Dear colleague,

Here is the derivation of how fast an initially empty interface layer fills with dopant when diffusion through the silicon sets the pace. I will obtain the trapped amount and the depleted profile beneath it in closed form, show what a measurement of the trapped amount determines, and then put in numbers for a model of arsenic in silicon.

### Premises

The silicon occupies the half-space $x>0$, and the plane $x=0$ is its interface with an oxide. I write $C(x,t)$ for the dopant concentration per unit volume of silicon and $C_s(t)=C(0,t)$ for its value next to the interface. The interface layer is a sheet of zero thickness that holds $G(t)$ dopant atoms per unit area. The results hold under the following five premises.

1. The interface is stationary: no silicon is consumed and no oxide grows.
2. The temperature is constant, and all dopant in the silicon is mobile, with flux $J=-D\,\partial C/\partial x$ and a constant diffusivity $D$. There is no drift, and there are no sources or sinks in the bulk.
3. The layer exchanges dopant with the silicon and has no other gain or loss. Nothing enters the oxide or evaporates.
4. For $t>0$ the layer is in equilibrium with the silicon next to it, and the equilibrium law is linear, with a constant coefficient $R$.
5. At $t=0$ the silicon is uniformly doped, $C=C_b$ for $x>0$, and the layer is empty, so that $G\to0$ as $t\to0$. Far from the interface $C$ stays at $C_b$.

Premise 2 and conservation of dopant give the diffusion equation, and premise 4 gives the law of the layer:

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2},\tag{1}$$

$$G=R\,C_s.\tag{2}$$

The coefficient $R$ is a length: it is the thickness of silicon that, at concentration $C_s$, contains as much dopant as the layer. By "diffusion-limited" I mean that (2) holds at each instant. By "unsaturated" I mean that it is linear. For a layer with $N_T$ independent, equivalent sites per unit area, (2) is the first-order term of the Langmuir isotherm $G=RC_s/(1+RC_s/N_T)$, and at a given $C_s$ it exceeds that isotherm by the factor $1+RC_s/N_T$.

### The boundary condition and the time scale

The flux $J$ is counted positive toward increasing $x$, so the flux into the layer is $-J(0,t)$. By premises 1 and 3 this flux is the whole rate of change of $G$. With (2),

$$\frac{dG}{dt}=R\frac{dC_s}{dt}=D\left.\frac{\partial C}{\partial x}\right|_{x=0}.\tag{3}$$

Please note what the empty layer implies. Since $G$ starts from zero, (2) makes $C_s$ start from zero, although $C=C_b$ at every positive depth. The initial data are therefore discontinuous at $x=0$, and the boundary needs an initial value of its own.

I introduce a scaled depth, a scaled time and the fractional deficit of dopant:

$$\xi=\frac{x}{R},\qquad \theta=\frac{t}{\tau},\qquad \tau=\frac{R^2}{D},\qquad u=1-\frac{C}{C_b}.\tag{4}$$

Subscripts $\xi$ and $\theta$ will denote partial derivatives. On substitution both sides of (1) acquire the factor $-DC_b/R^2$, and both sides of (3) acquire the factor $-DC_b/R$. Cancelling these factors leaves

$$u_\theta=u_{\xi\xi}\quad(\xi>0),\qquad u_\theta=u_\xi\quad(\xi=0).\tag{5}$$

The initial values are $u=0$ for $\xi>0$ and $u=1$ at $\xi=0$, and $u\to0$ as $\xi\to\infty$. No parameter remains in this problem. The filling fraction

$$f=\frac{C_s}{C_b}=\frac{G}{RC_b}=1-u(0,\theta)$$

is thus a function of $\theta$ alone. This establishes $\tau=R^2/D$ as the filling time scale and shows that it does not depend on $C_b$.

### Solution by Laplace transform

Define $\hat u(\xi,p)=\int_0^\infty e^{-p\theta}u(\xi,\theta)\,d\theta$ for $p>0$. In the bulk the initial value of $u$ is zero, so the first equation of (5) becomes $p\hat u=\hat u_{\xi\xi}$. The solution that vanishes at large depth is $\hat u=A(p)\,e^{-\xi\sqrt p}$.

At the boundary the initial value is one, so the transform of $u_\theta$ there is $pA-1$. The transform of $u_\xi$ there is $-\sqrt p\,A$. The second equation of (5) then reads $pA-1=-\sqrt p\,A$, which gives

$$\hat u(\xi,p)=\frac{e^{-\xi\sqrt p}}{\sqrt p\,(1+\sqrt p)}.\tag{6}$$

To invert this I use the standard transform of the heat kernel of a half-space:

$$K(\xi,\theta)=\frac{e^{-\xi^2/4\theta}}{\sqrt{\pi\theta}},\qquad \hat K(\xi,p)=\frac{e^{-\xi\sqrt p}}{\sqrt p}.\tag{7}$$

The remaining factor in (6) can be written as an integral,

$$\frac{1}{1+\sqrt p}=\int_0^\infty e^{-\eta}\,e^{-\eta\sqrt p}\,d\eta ,$$

so that $\hat u=\int_0^\infty e^{-\eta}\hat K(\xi+\eta,p)\,d\eta$. Because $K$ is positive, Tonelli's theorem allows the integrations over $\eta$ and $\theta$ to be exchanged. Hence $\hat u$ is the transform of

$$u(\xi,\theta)=\frac{1}{\sqrt{\pi\theta}}\int_0^\infty\exp\left[-\eta-\frac{(\xi+\eta)^2}{4\theta}\right]d\eta.\tag{8}$$

Completing the square in the exponent gives

$$\eta+\frac{(\xi+\eta)^2}{4\theta}=\frac{(\xi+\eta+2\theta)^2}{4\theta}-\xi-\theta .$$

Now put $z=(\xi+\eta+2\theta)/(2\sqrt\theta)$, so that $d\eta=2\sqrt\theta\,dz$ and the lower limit becomes $\xi/(2\sqrt\theta)+\sqrt\theta$. With the definition $\operatorname{erfc}(y)=(2/\sqrt\pi)\int_y^\infty e^{-z^2}dz$, equation (8) becomes

$$u(\xi,\theta)=e^{\xi+\theta}\operatorname{erfc}\left(\frac{\xi}{2\sqrt\theta}+\sqrt\theta\right).\tag{9}$$

In the original variables the profile is

$$\frac{C(x,t)}{C_b}=1-\exp\left(\frac{x}{R}+\frac{Dt}{R^2}\right)\operatorname{erfc}\left(\frac{x}{2\sqrt{Dt}}+\frac{\sqrt{Dt}}{R}\right).\tag{10}$$

Setting $x=0$ gives the filling law:

$$\boxed{\;\frac{C_s}{C_b}=\frac{G}{RC_b}=1-\exp\left(\frac{Dt}{R^2}\right)\operatorname{erfc}\left(\frac{\sqrt{Dt}}{R}\right)\;}\tag{11}$$

### Verification, dopant balance and uniqueness

You can check (9) without transforms. The square of the argument of the error function is $\xi^2/4\theta+\xi+\theta$, so differentiation gives

$$u_\xi=u-K,\qquad u_\theta=u-K+\frac{\xi}{2\theta}K.\tag{12}$$

Since $K_\xi=-\xi K/2\theta$, differentiating the first expression once more in $\xi$ reproduces the second, which is the diffusion equation. At $\xi=0$ the two expressions coincide, which is the boundary condition.

For the initial values, note that $K(\xi+\eta,\theta)\le K(\xi,\theta)$, so (8) gives $0<u\le K$. At any positive depth $u$ therefore vanishes as $\theta\to0$, and at any positive time it vanishes as $\xi\to\infty$. At the boundary, (9) gives $u\to1$ as $\theta\to0$. The integrand of (8) also decreases with $\xi$, so the concentration rises monotonically from $C_s$ to $C_b$ with depth.

Next integrate $u_\xi=u-K$ over all depths. Using $\int_0^\infty K\,d\xi=1$, we get $-u(0,\theta)=\int_0^\infty u\,d\xi-1$. Thus $\int_0^\infty u\,d\xi=f$, or

$$\int_0^\infty\left[C_b-C(x,t)\right]dx=G(t).\tag{13}$$

The dopant missing from the silicon equals the dopant in the layer.

Multiply the same relation by $\xi$ before integrating. Integration by parts turns the left side into $-f$, and $\int_0^\infty\xi K\,d\xi=2\sqrt{\theta/\pi}$. It follows that $\int_0^\infty\xi u\,d\xi=2\sqrt{\theta/\pi}-f$. Dividing by $f$ gives the mean depth of the missing dopant:

$$\bar x=R\left(\frac{2\sqrt{\theta/\pi}}{f}-1\right).\tag{14}$$

For uniqueness, consider solutions whose deficit and its derivatives are square-integrable in depth for $\theta>0$, and whose deficit tends to zero in mean square as $\theta\to0$. Solution (9) belongs to this class; for the last condition, $0<u<1$ implies $\int_0^\infty u^2d\xi<f$, and $f\to0$. Let $w$ be the difference of two such solutions, and define

$$E(\theta)=\int_0^\infty w^2\,d\xi+w(0,\theta)^2 .$$

By (5) and an integration by parts, the derivative of the integral is $-2ww_\xi|_{\xi=0}-2\int_0^\infty w_\xi^2\,d\xi$. The derivative of the last term is $+2ww_\xi|_{\xi=0}$. The boundary terms cancel, so $dE/d\theta\le0$. Since $E$ starts at zero and cannot be negative, it stays zero, and the two solutions are the same.

### Early and late times

Set $\xi=0$ in (8), substitute $\eta=2\sqrt\theta\,z$, and subtract the result from $1=(2/\sqrt\pi)\int_0^\infty e^{-z^2}dz$. This gives

$$f=\frac{2}{\sqrt\pi}\int_0^\infty e^{-z^2}\left(1-e^{-2z\sqrt\theta}\right)dz.\tag{15}$$

The bracket increases from zero to one with time. So $f$ rises monotonically from zero to one, and $G$ approaches the final value $G_\infty=RC_b$ from below.

For early times, insert the inequalities $y-y^2/2\le1-e^{-y}\le y$, valid for $y\ge0$, with $y=2z\sqrt\theta$. The Gaussian integrals give

$$2\sqrt{\theta/\pi}-\theta\;\le\; f\;\le\;2\sqrt{\theta/\pi}.\tag{16}$$

For $t\ll\tau$, therefore, $G\simeq2C_b\sqrt{Dt/\pi}$, and the true value falls short of this by a fraction of at most $\sqrt{\pi\theta}/2$. The length $R$ has cancelled from this leading term: the early uptake measures the supply by diffusion.

For late times, return to (8) at $\xi=0$ and insert $1-\eta^2/4\theta\le e^{-\eta^2/4\theta}\le1$. Since $\int_0^\infty\eta^2e^{-\eta}d\eta=2$,

$$\frac{1}{\sqrt{\pi\theta}}\left(1-\frac{1}{2\theta}\right)\;\le\;1-f\;\le\;\frac{1}{\sqrt{\pi\theta}}.\tag{17}$$

For $t\gg\tau$ the unfilled fraction is thus $1-f\simeq R/\sqrt{\pi Dt}$, an inverse square root of time. To leave an unfilled fraction of at most $\delta$, it suffices to anneal for $t=\tau/(\pi\delta^2)$.

Between these limits I evaluate (11) numerically. At $t=\tau$ the filling fraction is 0.572. It reaches one half at $t/\tau$ = 0.591 and nine tenths at $t/\tau$ = 30.9, which takes 52 times as long.

The filling law (11) joins the early and late limits of (16) and (17), as the plot of $f$ against $\theta=t/\tau$ on a logarithmic axis shows; no parameter remains to be fixed. The early form $2\sqrt{\theta/\pi}$ lies above the full result and the late form $1-1/\sqrt{\pi\theta}$ lies below it, and I have cut them off at one and zero respectively. Neither is accurate at half filling, $\theta$ = 0.591, whereas the late form follows the slow approach to saturation closely by the time the layer is nine tenths full, at $\theta$ = 30.9.

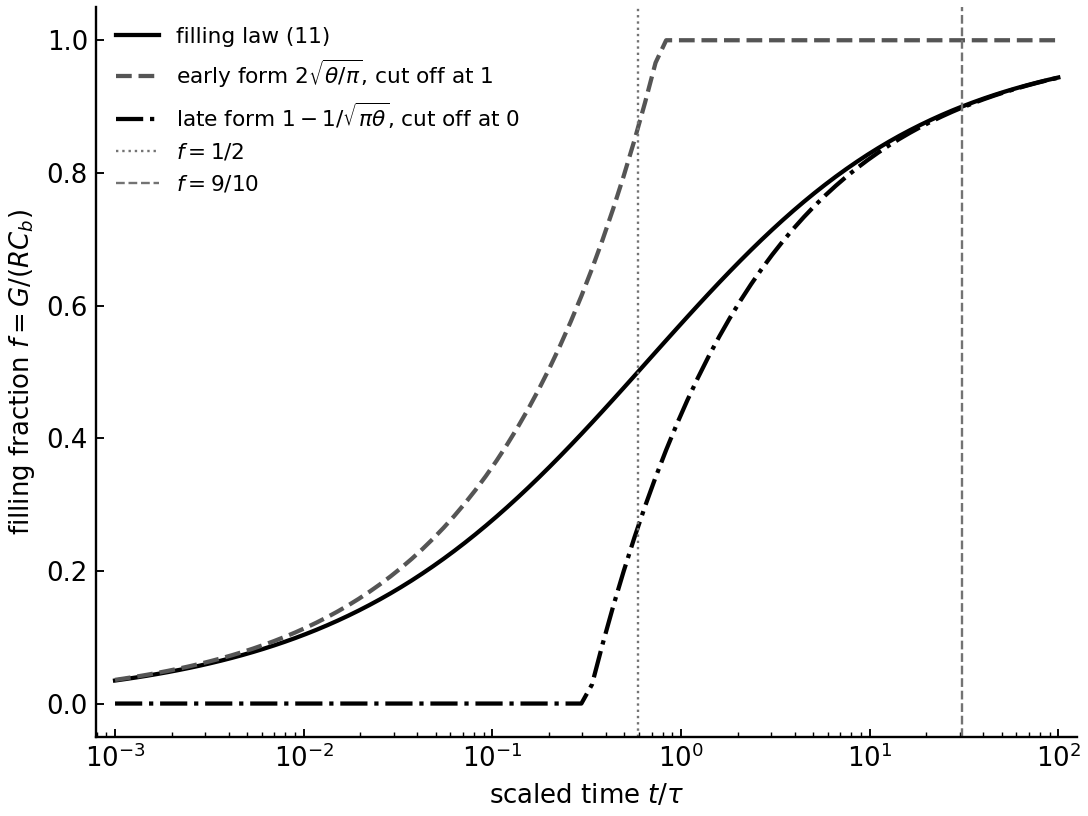

### What a measurement of the trapped amount determines

Suppose you know $C_b$ and $D$ and measure $G$ after a time $t$. The quotient $G/C_b$ equals $Rf$, so it underestimates $R$ at any finite time. To see that (11) can be solved for $R$, write (15) as

$$G=\frac{2C_b}{\sqrt\pi}\int_0^\infty e^{-z^2}R\left(1-e^{-2z\sqrt{Dt}/R}\right)dz.\tag{18}$$

With $y=2z\sqrt{Dt}/R$, the derivative of $R(1-e^{-y})$ with respect to $R$ is $1-(1+y)e^{-y}$. This is positive because $e^y>1+y$ for $y>0$. As $R$ runs from zero to infinity, $G$ therefore rises strictly from zero to $2C_b\sqrt{Dt/\pi}$. Each reading between these two values corresponds to a unique $R$.

The sensitivity of the reading follows from $G=RC_bf(Dt/R^2)$. By (12), $df/d\theta=1/\sqrt{\pi\theta}-(1-f)$, and at fixed $D$ and $t$ we have $\partial\theta/\partial\ln R=-2\theta$. Hence

$$S=\frac{\partial\ln G}{\partial\ln R}=1-\frac{2\theta}{f}\left[\frac{1}{\sqrt{\pi\theta}}-(1-f)\right].\tag{19}$$

The bounds (16) give $S\to0$ at early times, and the bounds (17) give $S\to1$ at late times. To first order, a relative error in $G$ is multiplied by $1/S$ in the value you infer for $R$.

### Illustration: arsenic in silicon

Take a uniform arsenic concentration $C_b$ = 10¹⁷ cm⁻³ and an anneal at 1000 °C with no oxide growth. For this temperature I assume a diffusivity $D$ = 2 × 10⁻¹⁵ cm²/s, a segregation length $R$ = 20 nm and a site density $N_T$ = 10¹⁴ cm⁻². These three are round, assumed parameters, so the numbers below belong to the model and are not measured properties of arsenic.

The final areal density is $G_\infty=RC_b$ = 2.00 × 10¹¹ cm⁻², which is 0.20 % of the sites. Because $C_s<C_b$ throughout, the linear law (2) exceeds the Langmuir isotherm by less than this percentage at every surface concentration reached.

The time scale is $\tau=R^2/D$ = 2000 s, or 33.3 minutes. The layer reaches half of its final content after 19.7 minutes and nine tenths after 17.1 hours. Equations (11), (14) and (19) give the following values.

| $t$ (s) | $t/\tau$ | $C_s/C_b$ | $G$ (cm⁻²) | $\bar x$ (nm) | $S$ |
|---|---|---|---|---|---|
| 60 | 0.0300 | 0.169 | 3.38 × 10¹⁰ | 3.14 | 0.138 |
| 600 | 0.300 | 0.408 | 8.16 × 10¹⁰ | 10.3 | 0.356 |
| 3600 | 1.80 | 0.650 | 1.30 × 10¹¹ | 26.5 | 0.607 |
| 36000 | 18 | 0.870 | 1.74 × 10¹¹ | 90.0 | 0.858 |

After the anneal of 3600 s, the silicon next to the interface holds 6.50 × 10¹⁶ cm⁻³, which is 35.0 % below the bulk concentration. If you took the layer to be in equilibrium with the bulk at that time and used $G/C_b$ as the segregation length, you would obtain 13.0 nm instead of the assumed 20 nm. Solving (11) for $R$ returns the assumed value, with a small relative error in your reading of $G$ multiplied by 1.65.